# Bond-valence charges of surface oxygens and the point of zero charge

**Conventions.** Charges $q$ are in units of the elementary charge $e$. Each cation of valence $Z$ and coordination number $n$ shares its charge equally among its $n$ bonds, so each bond carries the Pauling bond valence $s=Z/n$. Each proton gives its full charge $+1$ to the oxygen that holds it. $\log$ is the decimal logarithm, $\mathrm{pH}=-\log a_\mathrm{H}$, and $a_\mathrm{H}$ is the dimensionless proton activity in the bulk solution.

## Problem 1. Charge of an oxygen

An oxygen is bound to $j$ like cations and holds $m$ protons. Find its formal charge, and show that these charges add up to the ionic charge of a cluster in which every cation has all $n$ ligands.

**Solution.** The oxide ion brings $-2$, the $j$ bonds bring $jZ/n$, and the protons bring $m$:

$$q_\mathrm{O}=-2+\frac{jZ}{n}+m .$$

Sum over all oxygens. Each cation appears in $n$ bonds and contributes $n\cdot Z/n=Z$. The sum is therefore the total charge of cations, oxide ions and protons.

*Check.* Let two octahedra with $Z=3$, $n=6$ share an edge, with 2 bridging OH and 8 terminal OH$_2$.

- Ionic count: 2 cations, 10 oxide ions and 18 protons give $6-20+18=+4$.
- Formal charges: each bridging OH has $-2+1+1=0$ and each terminal OH$_2$ has $-2+\tfrac12+2=+\tfrac12$. The sum is $2\cdot 0+8\cdot\tfrac12=+4$.

## Problem 2. The exposed cation

A surface cation lacks one ligand. Its other bonds keep the valence $Z/n$. Find its residual charge, and the charge after the vacancy is filled by H$_2$O or by OH$^-$.

**Solution.** The cation has given away $n-1$ shares:

$$q_\mathrm{M}=Z-(n-1)\frac{Z}{n}=\frac{Z}{n}.$$

This is the valence it can offer to an incoming ligand, taken here as its Lewis acid strength.

Filling the vacancy makes the cation's residual charge zero and creates an oxygen with $j=1$:

- H$_2$O, $m=2$: $q_\mathrm{O}=-2+s+2=s$.
- OH$^-$, $m=1$: $q_\mathrm{O}=-2+s+1=s-1$.

Both agree with charge conservation: $s+0=s$ and $s+(-1)=s-1$. The two products differ by one proton, so they form an acid–base pair.

## Problem 3. Zero charge of a single site type

A face carries the pair from Problem 2, with $0<s<1$:

$$\mathrm{MOH}^{\,s-1}+\mathrm{H}^+\rightleftharpoons \mathrm{MOH_2}^{\,s}.$$

The sites are equivalent and interact through the mean surface potential $\psi$ relative to the bulk solution. No other ion binds. The charge density obeys $\sigma=C\psi$ with a constant capacitance $C>0$ per area. Find the pH of zero charge.

**Solution.** Put $y=e\psi/k_\mathrm{B}T$. The proton activity at the surface is $h=a_\mathrm{H}e^{-y}$. With $\theta$ the protonated fraction and $K$ the intrinsic protonation constant,

$$\frac{\theta}{1-\theta}=Kh .$$

The mean charge per site is

$$q=(1-\theta)(s-1)+\theta s=s-1+\theta .$$

It vanishes at $\theta=1-s$. There $\sigma=0$, hence $\psi=0$ and $h=a_\mathrm{H}$. Then $Ka_\mathrm{H}=(1-s)/s$, so

$$\mathrm{pH_{pzc}}=\log K+\log\frac{s}{1-s}.$$

For $s=\tfrac12$ the charges are $-\tfrac12$ and $+\tfrac12$, the second term vanishes, and

$$\boxed{\mathrm{pH_{pzc}}=\log K}$$

For $s=\tfrac13$ at the same $K$, the zero lies lower by 0.301 pH units.

## Problem 4. Charge away from the zero

Take $s=\tfrac12$ and $N$ sites per area. Find the equation for the potential, show that it has one solution, and find the slope of $\psi$ against pH at the point of zero charge.

**Solution.** From $\theta=Kh/(1+Kh)$,

$$q=\theta-\tfrac12=\tfrac12\tanh\!\left(\tfrac12\ln Kh\right).$$

The capacitor gives $eNq=C\psi$, or $q=\kappa y$ with

$$\kappa=\frac{Ck_\mathrm{B}T}{e^2N}.$$

Since $\ln Kh=\ln 10\,(\log K-\mathrm{pH})-y$,

$$\tfrac12\tanh\frac{\ln 10\,(\log K-\mathrm{pH})-y}{2}=\kappa y .$$

The left side falls with $y$ and is bounded; the right side rises without bound in both directions. They cross once. Raising the pH lowers the left side, so $y$ and $q$ fall as pH rises. The charge is positive below $\log K$ and negative above it.

Near the zero, $\tanh x\approx x$ to first order:

$$\tfrac14\left[\ln 10\,(\log K-\mathrm{pH})-y\right]=\kappa y ,$$

$$\left.\frac{d\psi}{d\,\mathrm{pH}}\right|_\mathrm{pzc}=-\frac{k_\mathrm{B}T\ln 10}{e}\,\frac{1}{1+4\kappa}.$$

## Problem 5. A site that is neutral with one proton

A second face carries sites with charges $-1$, $0$, $+1$ for zero, one and two protons. Their successive protonation constants are $K_1$ and $K_2$. The face has its own potential and its own positive capacitance. Find its point of zero charge, and bound its charge at higher pH.

**Solution.** The three states have relative weights $1$, $K_1h$ and $K_1K_2h^2$, so

$$q_b=\frac{K_1K_2h^2-1}{1+K_1h+K_1K_2h^2}.$$

At zero charge $\psi=0$ and $K_1K_2a_\mathrm{H}^2=1$:

$$\mathrm{pH}_{\mathrm{pzc},b}=\tfrac12(\log K_1+\log K_2).$$

Now let the pH exceed this value. If $\psi\ge0$, then $h\le a_\mathrm{H}<(K_1K_2)^{-1/2}$ and $q_b<0$, which contradicts $\sigma=C\psi$. Hence $\psi<0$, $q_b<0$ and $h>a_\mathrm{H}$. The denominator exceeds $K_1h$, so

$$0>q_b>-\frac{1}{K_1h}>-\frac{1}{K_1a_\mathrm{H}}=-10^{\,\mathrm{pH}-\log K_1}.$$

## Problem 6. Gibbsite: edge AlOH and basal Al$_2$OH

Treat gibbsite, Al(OH)$_3$, as trivalent Al in sixfold coordination. Edge oxygens bind one Al and basal oxygens bind two.

(a) Find the site charges.
(b) Find the point of zero charge if the basal groups stay Al$_2$OH.
(c) Find the edge potential at pH 7 and 298 K.
(d) Bound the shift of the particle's zero if the basal groups can exchange protons.

The model's edge has an assumed $\log K=$ 9, an assumed site density $N=$ 8 nm$^{-2}$ and an assumed capacitance $C=$ 1 F m$^{-2}$. For (d), the basal constants are assumed to be $\log K_1=$ 12 and $\log K_2=$ 1, with an assumed 3 basal sites per edge site.

**Solution (a).** Here $s=3/6=\tfrac12$. Problem 1 gives:

| Group | $j$ | $m$ | $q_\mathrm{O}$ |
|---|---|---|---|
| AlOH (edge) | 1 | 1 | $-\tfrac12$ |
| AlOH$_2$ (edge) | 1 | 2 | $+\tfrac12$ |
| Al$_2$O (basal) | 2 | 0 | $-1$ |
| Al$_2$OH (basal) | 2 | 1 | $0$ |
| Al$_2$OH$_2$ (basal) | 2 | 2 | $+1$ |

An exposed edge Al that lacks one ligand has Lewis acid strength $\tfrac12$. Water turns it into AlOH$_2^{+1/2}$, and hydroxide turns it into AlOH$^{-1/2}$.

**Solution (b).** The basal face contributes no charge. The particle is neutral when half of the edge groups are AlOH$_2$ and half are AlOH. By Problem 3,

$$\mathrm{pH_{pzc}}=\log K ,$$

which is 9 in this model. The number of neutral basal groups does not enter.

**Solution (c).** The parameters give $\kappa=$ 0.0200. The equation of Problem 4 has the root $y=$ 4.26, so $\psi=$ 109 mV. The mean charge is $\kappa y=$ 0.0854 per edge site, and the fraction of AlOH$_2$ is 0.585. The slope at the point of zero charge is −54.7 mV per pH unit.

**Solution (d).** The basal face alone has its zero at pH 6.5. Per edge site, the particle's charge is $Q=q+rq_b$, where $r$ is the number of basal sites per edge site.

- At pH 9: $q=0$ and $q_b<0$, so $Q<0$.
- At pH 8.9: the edge gives $q=$ 0.00427. By Problem 5 the basal term is negative, with magnitude below $r\,10^{\,\mathrm{pH}-\log K_1}=$ 0.00238. This is smaller than $q$, so $Q>0$.

$Q$ varies continuously with pH, so it vanishes between these two values. The model particle's point of zero charge therefore lies less than 0.1 pH unit below the edge value $\log K$.

The comparison of the edge charge $q$ with the basal bound $r\,10^{\,\mathrm{pH}-\log K_1}$ in solution (d) is plotted against pH, for $\log K=$ 9, $\log K_1=$ 12, $r=$ 3, $N=$ 8 nm$^{-2}$, $C=$ 1 F m$^{-2}$ and 298 K. To the left of the crossing the edge charge exceeds the bound, so $Q>0$. At $\log K$ the edge charge is zero and $Q<0$, so the particle's zero lies between the crossing and $\log K$.

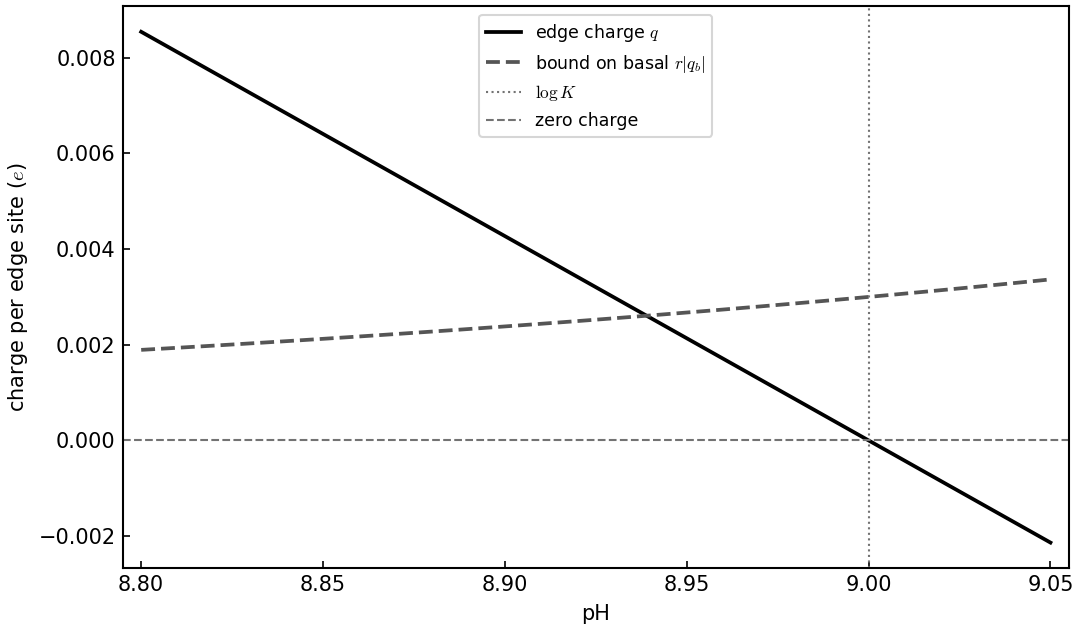

